# Energy kept by an ion after a single binary reflection

## The statement and its conventions

**What is claimed.** An ion of mass $M_1$, speed $v_0$ and kinetic energy $E_0=\tfrac12M_1v_0^2$ meets a free atom of mass $M_2>M_1$ at rest. The collision is elastic, the motion is nonrelativistic, and no third body acts. An ion deflected by the laboratory angle $t$ keeps the energy fraction

$$K=\frac{E_1}{E_0}=\left[\frac{\cos t+\sqrt{m^2-\sin^2t}}{1+m}\right]^2,\qquad m=\frac{M_2}{M_1}>1. \tag{1}$$

**Which energies.** $E_0$ and $E_1$ are the ion's kinetic energies before and after the collision, at separations where the interaction energy is taken as zero. The final laboratory velocities are $\mathbf v_1$ for the ion and $\mathbf v_2$ for the atom, whose recoil energy is $E_2$.

**Which angle.** The angle $t$ lies between $\mathbf v_0$ and $\mathbf v_1$, with $0\le t\le\pi$, so $t=\pi$ means straight back. For an ion that continues forward in its plane of incidence, $t$ is the sum of the incoming and outgoing grazing angles, both measured from the surface plane. At normal incidence, an ion heading back out of the surface has $t>\pi/2$.

## First derivation: conservation laws in the laboratory

**The starting point.** Momentum and total kinetic energy have the same values before and after the collision:

$$M_1\mathbf v_0=M_1\mathbf v_1+M_2\mathbf v_2,\qquad M_1v_0^2=M_1v_1^2+M_2v_2^2. \tag{2}$$

The first equation makes $\mathbf v_2$ a linear combination of $\mathbf v_0$ and $\mathbf v_1$, so the three velocities lie in one plane.

**How the recoil direction drops out.** Isolate the atom's momentum, $m\mathbf v_2=\mathbf v_0-\mathbf v_1$, and square it. With the speed ratio $x=v_1/v_0$,

$$m^2\frac{v_2^2}{v_0^2}=1-2x\cos t+x^2. \tag{3}$$

**How the recoil speed drops out.** The energy balance reads $m\,v_2^2/v_0^2=1-x^2$. Multiplied by $m$, it has the same left side as (3). Equating the right sides gives

$$(1+m)x^2-2x\cos t+(1-m)=0. \tag{4}$$

A quarter of the discriminant is $\cos^2t-(1+m)(1-m)=m^2-\sin^2t$, which is positive for $m>1$. The roots are therefore real:

$$x_\pm=\frac{\cos t\pm\sqrt{m^2-\sin^2t}}{1+m}. \tag{5}$$

**Why the plus sign.** The product of the roots is $(1-m)/(1+m)$, which is negative. One root is thus positive and the other negative. A ratio of speeds cannot be negative, so $x=x_+$, and $K=x_+^2$ is (1).

**What the other root means.** From (5), $x_-(t)=-x_+(\pi-t)$. The negative root describes an ion moving the opposite way along the same line, which is a deflection by $\pi-t$. Squaring the product of the roots then gives

$$K(t)\,K(\pi-t)=\left(\frac{m-1}{m+1}\right)^2. \tag{6}$$

## Second derivation: the orbit and the centre of mass

**The starting point.** This route begins with Newton's equations and does not impose (2). The particles exert equal and opposite forces along the line joining them, derived from a smooth potential $V(r)$ of their separation $r$. Take $V$ to be repulsive, unbounded as $r\to0$, and zero at infinity.

**Separating the motion.** Put $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(\mathbf r_1+m\mathbf r_2)/(1+m)$, where $\mathbf r_1$ and $\mathbf r_2$ locate the ion and the atom. Adding the two equations of motion gives $\ddot{\mathbf R}=0$. Dividing each by its mass and subtracting gives

$$\mu\ddot{\mathbf r}=-V'(r)\,\frac{\mathbf r}{r},\qquad \mu=\frac{M_1M_2}{M_1+M_2}.$$

Since the atom starts at rest, the centre of mass keeps the velocity $\mathbf v_0/(1+m)$, and the relative velocity starts as $\mathbf v_0$.

**Why the relative speed comes back unchanged.** A central force exerts no torque. The relative orbit is therefore planar, and its polar angle $\varphi$ obeys $r^2\dot\varphi=bv_0$, where $b$ is the impact parameter. The radial equation becomes

$$\ddot r=\frac{b^2v_0^2}{r^3}-\frac{V'(r)}{\mu}. \tag{7}$$

Measure the time $\tau$ from closest approach, where $\dot r=0$. If $r(\tau)$ solves (7), so does $r(-\tau)$, with the same position and velocity at $\tau=0$. By uniqueness of the solution, $r(\tau)=r(-\tau)$. The squared relative speed $\dot r^2+b^2v_0^2/r^2$ is then even in $\tau$ as well. The final relative velocity $\mathbf u$ thus has the length $v_0$ and is turned from $\mathbf v_0$ by an angle $\Theta$, the centre-of-mass deflection, with $0\le\Theta\le\pi$.

**Returning to the laboratory.** From $\mathbf r_1=\mathbf R+m\mathbf r/(1+m)$ it follows that $\mathbf v_1=(\mathbf v_0+m\mathbf u)/(1+m)$. The components along and across the beam are

$$x\cos t=\frac{1+m\cos\Theta}{1+m},\qquad x\sin t=\frac{m\sin\Theta}{1+m}. \tag{8}$$

As $\Theta$ varies, the tip of $\mathbf v_1$ moves on a circle of radius $mv_0/(1+m)$ whose centre is $v_0/(1+m)$ from the origin. For $m>1$ the origin is inside the circle, so each outgoing direction meets it once.

**Trading one angle for the other.** Multiply the first of equations (8) by $\sin t$ and the second by $\cos t$, and subtract. Then multiply the first by $\cos t$ and the second by $\sin t$, and add. The two results are

$$m\sin(\Theta-t)=\sin t,\qquad x=\frac{\cos t+m\cos(\Theta-t)}{1+m}. \tag{9}$$

**Where the sign is decided.** The difference $\Theta-t$ is the angle between $\mathbf u$ and $\mathbf v_1$. Their scalar product is $v_0^2(m+\cos\Theta)/(1+m)$, which is positive for $m>1$. The angle is therefore acute, and

$$m\cos(\Theta-t)=+\sqrt{m^2-\sin^2t},\qquad \Theta=t+\arcsin\frac{\sin t}{m}. \tag{10}$$

Inserting this cosine into (9) and squaring gives (1) again.

**The same result in the other angle.** Squaring and adding equations (8) gives

$$K=\frac{1+2m\cos\Theta+m^2}{(1+m)^2}=1-\frac{4m}{(1+m)^2}\sin^2\frac{\Theta}{2}. \tag{11}$$

**One orbit worked through.** Take the assumed model potential $V=C/r^2$ with $C>0$, and define $d^2=2C/(\mu v_0^2)$, $r_0^2=b^2+d^2$ and $g=b/r_0$. Equation (7) becomes $\ddot r=v_0^2r_0^2/r^3$, and the orbit is

$$r^2=r_0^2+v_0^2\tau^2,\qquad \varphi=g\arctan\frac{v_0\tau}{r_0}.$$

The polar angle sweeps through $\pi g$, whereas an undeflected path sweeps through $\pi$, so $\Theta=\pi(1-g)$. The force has the magnitude $2C/r^3$, and its component across the orbit's symmetry axis integrates to zero. With $v_0\tau=r_0\tan\psi$, the impulse given to the atom is

$$J=\mu v_0(1-g^2)\int_{-\pi/2}^{\pi/2}\cos\psi\,\cos(g\psi)\,d\psi=2\mu v_0\sin\frac{\Theta}{2}.$$

The recoil energy $J^2/(2M_2)$ equals $(1-K)E_0$ with $K$ from (11). The integrated force thus gives the atom the energy that the ion loses.

## Reading the result for H⁺ on Si

**The direction of the trend.** Differentiating (1) gives

$$\frac{d\ln K}{dt}=-\frac{2\sin t}{\sqrt{m^2-\sin^2t}},$$

so $K$ falls monotonically from $K(0)=1$. Equation (6) then supplies $K(\pi/2)=(m-1)/(m+1)$ and the minimum $K(\pi)=[(m-1)/(m+1)]^2$.

The plot below shows $K$ from (1) against $t$ for H⁺ on Si, where $m$ = 27.77, and for the smaller mass ratios $m=10$, $4$ and $2$. Every curve is flat at $t=0$ and $t=\pi$, and at any nonzero deflection the ion keeps less energy the closer the two masses are. Sent straight back, the proton still keeps the fraction 0.866 of its energy, whereas an ion with $m=2$ keeps only $1/9$.

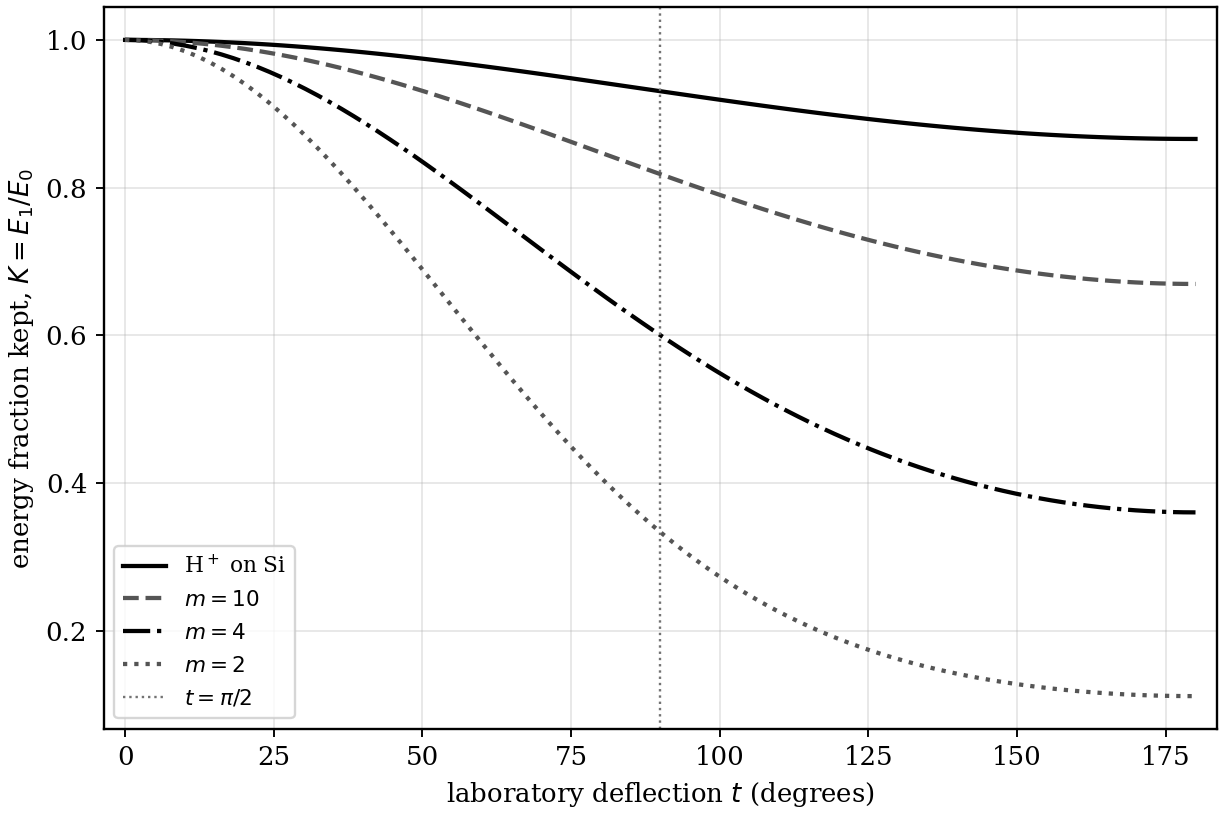

**The numbers.** Take H⁺ with $M_1$ = 1.00728 amu and $E_0$ = 500 eV, and a silicon atom with $M_2$ = 27.977 amu. Then $m$ = 27.77 and $v_0$ = 3.09 × 10⁵ m/s, which is 0.00103 times the speed of light. Equations (1) and (10), with $E_2=E_0-E_1$, give:

| $t$ (degrees) | $\Theta$ (degrees) | $K$ | $E_1$ (eV) | $E_2$ (eV) |
|---|---|---|---|---|
| 10 | 10.4 | 0.9989 | 499.5 | 0.5 |
| 60 | 61.8 | 0.9646 | 482.3 | 17.7 |
| 90 | 92.1 | 0.9305 | 465.2 | 34.8 |
| 150 | 151.0 | 0.8742 | 437.1 | 62.9 |
| 180 | 180.0 | 0.8658 | 432.9 | 67.1 |

**Floor and sidewall.** A proton that strikes the floor of an etched trench at normal incidence and leaves after one such collision has between 432.9 and 465.2 eV. The atom receives at most 67.1 eV. A proton that meets a sidewall at a grazing angle of 5° and, after one such collision, continues forward in its plane of incidence at the same grazing angle corresponds to the first row. In that collision it loses 0.55 eV.

## What each route assumes

**Premises they share.** Both routes treat two isolated nonrelativistic particles of fixed mass, with the atom initially at rest and with no change of internal energy. Both describe one collision.

**The first route assumes the balance sheet.** It takes the two conservation laws (2) as premises and uses no trajectory or force law. Equation (1) therefore holds for any interaction that satisfies (2), central or not. Since (2) leaves $t$ free, this route does not determine which deflection a given encounter produces.

**The second route assumes the force.** It takes classical trajectories and a central, velocity-independent pair force, and it derives the equality of the initial and final relative speeds. In return for these stronger premises it connects the angle to the impact parameter. In the inverse-square model $b/d=g/\sqrt{1-g^2}$, so the deflection $t$ = 150° requires $b/d$ = 0.163. Another potential can change this impact parameter, but by (1) it gives the same energy at the same $t$.

**Where the mass ordering enters.** The first route uses $m>1$ to fix the sign of the product of the roots, and the second uses it to make $\Theta-t$ acute. For $m<1$, the roots (5) are real when $\sin t\le m$, and both have the sign of $\cos t$. An ion heavier than the atom then has two possible energies at each forward angle with $\sin t<m$, and it cannot reach $t>\pi/2$ in one collision.

**Where elasticity enters.** Let an energy $Q=qE_0$ go into internal excitation, with the momentum balance unchanged. The first route now has $m\,v_2^2/v_0^2=1-q-x^2$, which adds $mq$ to the left side of (4). For $0\le q<1-1/m$ there is still one positive root, and

$$K_Q=\left[\frac{\cos t+\sqrt{m^2-\sin^2t-m(1+m)q}}{1+m}\right]^2. \tag{12}$$

The force of the second route cannot produce this loss, because its orbit is symmetric in time. For an assumed $Q$ = 10 eV at $t$ = 150°, the model gives $E_1$ = 427.8 eV in place of 437.1 eV.

**Where the resting atom enters.** Consider a collinear collision in which the atom starts with a velocity $w$ along the beam, with $|w|\ll v_0$. The centre of mass moves at $(v_0+mw)/(1+m)$, and the relative velocity $v_0-w$ is reversed. The ion's final velocity along the beam is then $[(1-m)v_0+2mw]/(1+m)$. To first order in $w$,

$$\frac{\delta E_1}{E_1}=-\frac{4m}{m-1}\,\frac{w}{v_0}.$$

Let $w$ have a classical Maxwell distribution at an assumed temperature $T$ = 300 K, so that its root-mean-square value is $\sqrt{k_BT/M_2}$. In this model the backscattered energy has a standard deviation of 1.7 eV.

**Where the free atom enters.** A bond to the solid supplies an outside impulse, which alters the momentum balance in the first route and accelerates the centre of mass in the second. Model the bond as a harmonic spring of assumed angular frequency $\omega=k_B\theta_D/\hbar$, using the compiled Debye temperature of Si, $\theta_D$ = 645 K (Råsander 2015). Let the collision act over an assumed path $\ell$ = 2 Å, for a time $\tau_c=\ell/v_0$ = 6.5 × 10⁻¹⁶ s.

If the atom starts at rest at its site and its greatest speed during the collision is $w_{\max}$, its displacement is at most $w_{\max}$ times the elapsed time. Integrating the spring force bounds the outside impulse by $\tfrac12M_2\omega^2w_{\max}\tau_c^2$. As a fraction of the atom's momentum $M_2w_{\max}$, this bound is $\tfrac12(\omega\tau_c)^2$, which is 0.0015 in the model. For an atom held by such a spring, the condition $\omega\tau_c\ll1$ thus secures the momentum balance on which (1) rests.